# When coverage-dependent rates break the no-oscillation theorem

## Model and conventions

Tungsten grows from two kinds of surface fragment: A, from WF₆, with coverage $x$, and B, from silane, with coverage $y$. Each fragment occupies one site, and $v=1-x-y$ is the free share. One reaction event deposits tungsten and frees both sites. Gas composition and temperature are fixed, all rates are per site, and a dot is a time derivative:

$$\dot x=a v-d_A x-R,\qquad \dot y=b v-d_B y-R,\qquad R=k\,x\,y .$$

The growth rate is proportional to $R$. The activation energy of the reaction rises linearly with the coverage of A, by $w$ per unit of $x$, so that

$$k(x)=k_0e^{-\mu x},\qquad \mu=\frac{w}{k_BT}.$$

The temperature is 573 K. All other parameters are assumed, so the results belong to this model: $w$ = 0.8 eV, $a$ = 1.2 s⁻¹, $b$ = 1 s⁻¹, $d_A$ = 0.3 s⁻¹, $d_B$ = 0.01 s⁻¹ and $k_0$ = 1000 s⁻¹. They give $\mu$ = 16.2.

**Question:** does the growth rate settle to a constant value?

## The attempt (wrong)

> **This attempt is wrong. Its answer must not be used.**
>
> Setting $\dot x=\dot y=0$ gives the steady state $x_*$ = 0.313, $y_*$ = 0.230, with $R_*$ = 0.455 s⁻¹. There the rate coefficient is $k_*=k(x_*)$ = 6.32 s⁻¹. Take $k=k_*$ as constant and use the Dulac function $1/(xy)$:
>
> $$\frac{\partial}{\partial x}\frac{\dot x}{xy}+\frac{\partial}{\partial y}\frac{\dot y}{xy}=-\frac{a+b}{xy}-\frac{av}{x^2y}-\frac{bv}{xy^2}<0 .$$
>
> Periodic orbits are therefore excluded. The Jacobian with $k=k_*$ has a slower eigenvalue of −0.178 s⁻¹, so disturbances die out.
>
> **Wrong answer:** growth settles at $R_*$ and cannot oscillate.

## The symptom

Linearise the original equations, letting $k$ vary with $x$. The trace of the Jacobian at the steady state is

$$\tau=\mu R_*-\frac{R_*}{x_*}-\frac{R_*}{y_*}-a-b-d_A-d_B .$$

Its value is 1.43 s⁻¹. The trace is the sum of the eigenvalues, so a positive trace means that at least one eigenvalue has a positive real part. The steady state is unstable, and the claimed decay is false.

## The faulty line

The fault is "Take $k=k_*$ as constant". The reaction contributes $-k(x)$ to $\dot x/(xy)$, and its derivative is

$$-\frac{dk}{dx}=+\mu k(x),$$

not zero. This positive term is missing from the divergence, whose sign is then no longer fixed.

## The mended derivation

### 1. What the theorem does prove

Let $k$ be constant, let adsorption run at $av^m$ and $bv^n$ with $m,n\ge1$, and let all rate coefficients be positive. With the Dulac function $1/(xy)$ the divergence is

$$-\frac{amv^{m-1}+bnv^{n-1}}{xy}-\frac{av^m}{x^2y}-\frac{bv^n}{xy^2},$$

which is negative throughout the open triangle $x,y,v>0$. Dulac's criterion excludes a periodic orbit there.

No periodic orbit can touch the edges either. For $v>0$, $\dot x>0$ at $x=0$ and $\dot y>0$ at $y=0$. At $v=0$, $\dot v=d_Ax+d_By+2kxy>0$.

The proof needs constant coefficients and a state fixed by two coverages. A third, slowly changing coverage would make the state space three-dimensional, while Dulac's criterion concerns plane systems.

### 2. A criterion for the varying coefficient

Return to $m=n=1$ and $k(x)=k_0e^{-\mu x}$. The Dulac function $1/(xy\,k(x))$ turns the reaction term into the constant $-1$. The divergence, multiplied by the positive factor $xy\,k(x)$, becomes

$$Q=-a-b-\frac{av}{x}-\frac{bv}{y}+\mu(av-d_Ax).$$

Since $x+y=1-v$, the Cauchy–Schwarz inequality gives

$$\frac ax+\frac by\ge\frac{(\sqrt a+\sqrt b)^2}{1-v}.$$

Divide $Q$ by $v$, drop the negative term in $d_A$, and apply the same inequality to $v$ and $1-v$:

$$\frac Qv<\mu a-\frac{a+b}{v}-\frac{(\sqrt a+\sqrt b)^2}{1-v}\le \mu a-\left(\sqrt{a+b}+\sqrt a+\sqrt b\right)^2 .$$

Periodic orbits are thus excluded if

$$\mu\le\mu_0=\left(1+\sqrt{\frac ba}+\sqrt{1+\frac ba}\right)^2 .$$

Here $\mu_0$ = 10.7, which corresponds to $w$ = 0.527 eV. The assumed $w$ lies above this, so the criterion does not exclude oscillation. Whether oscillation occurs needs a separate proof.

### 3. There is one steady state

Subtracting the two steady-state equations gives $(a-b)v=d_Ax-d_By$, hence

$$y=\frac{(a-b)(1-x)-d_Ax}{a-b-d_B}.$$

The parameters satisfy $a>b+d_B$. Along this line $y$ falls with $x$, while $v$ and $r=bv-d_By$ rise. The remaining condition is

$$k_0=e^{\mu x}\,\frac rx\,\frac1y .$$

The line $r(x)$ is negative at $x=0$ and crosses zero at some $x_1>0$, so $r/x$ is proportional to $1-x_1/x$ and rises. At the point where $y=0$, $r$ is positive, so $x_1$ lies before that point. Between the two points the right-hand side rises strictly from zero to infinity. It equals $k_0$ once, and there is one steady state.

### 4. The growth rate oscillates

The Jacobian determinant at the steady state is

$$\Delta=(a-b-d_B)\left(\mu-\frac1{x_*}\right)R_*+(a-b+d_A)\frac{R_*}{y_*}+ad_B+bd_A+d_Ad_B .$$

Every term is positive because $a>b+d_B$ and $\mu x_*>1$. With $\tau>0$ and $\Delta>0$, both eigenvalues have positive real parts and the steady state repels.

The edge argument of part 1 also holds for $k(x)$, so trajectories cannot leave the triangle. By the Poincaré–Bendixson theorem, every trajectory that does not start at the steady state approaches a periodic orbit.

On that orbit $R$ varies as well. If $R$ were constant, the coverages would obey a linear system whose off-diagonal coefficients are $-a$ and $-b$. Their product is positive, so the eigenvalues would be real and no periodic solution could exist.

**Correct answer:** apart from a start exactly at the steady state, the growth rate does not settle. It tends to a periodic oscillation.

## Size of the error

Freezing $k$ removes $\mu R_*$ = 7.37 s⁻¹ from the trace. Since $\tau^2<4\Delta$, the true eigenvalues are complex with real part $\tau/2$. For small disturbances about the steady state of the tungsten model:

| Quantity | Wrong attempt | Correct |
|---|---:|---:|
| Trace (s⁻¹) | −5.94 | 1.43 |
| Largest real part of an eigenvalue (s⁻¹) | −0.178 | 0.715 |
| Amplitude factor of that mode after 1 s | 0.837 | 2.04 |

The largest real part is wrong by 0.893 s⁻¹, and its sign is wrong: the attempt predicts decay where the linearised model gives growth.

The correct trace, with $k(x)$ varying, is compared with the wrong one, with $k$ frozen at $k_*$, in the plot against $w$; the steady state is recomputed for each $w$, at 573 K and with the other parameters fixed at their assumed values. The correct trace changes sign between the limit of the criterion, 0.527 eV, and the assumed 0.8 eV, whereas the frozen one stays negative over the whole range shown.

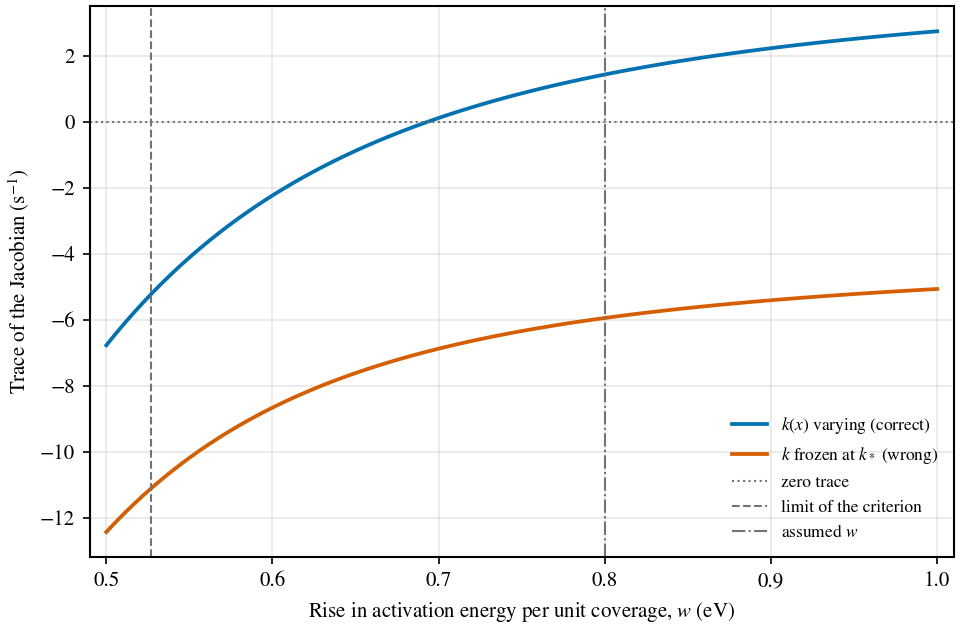

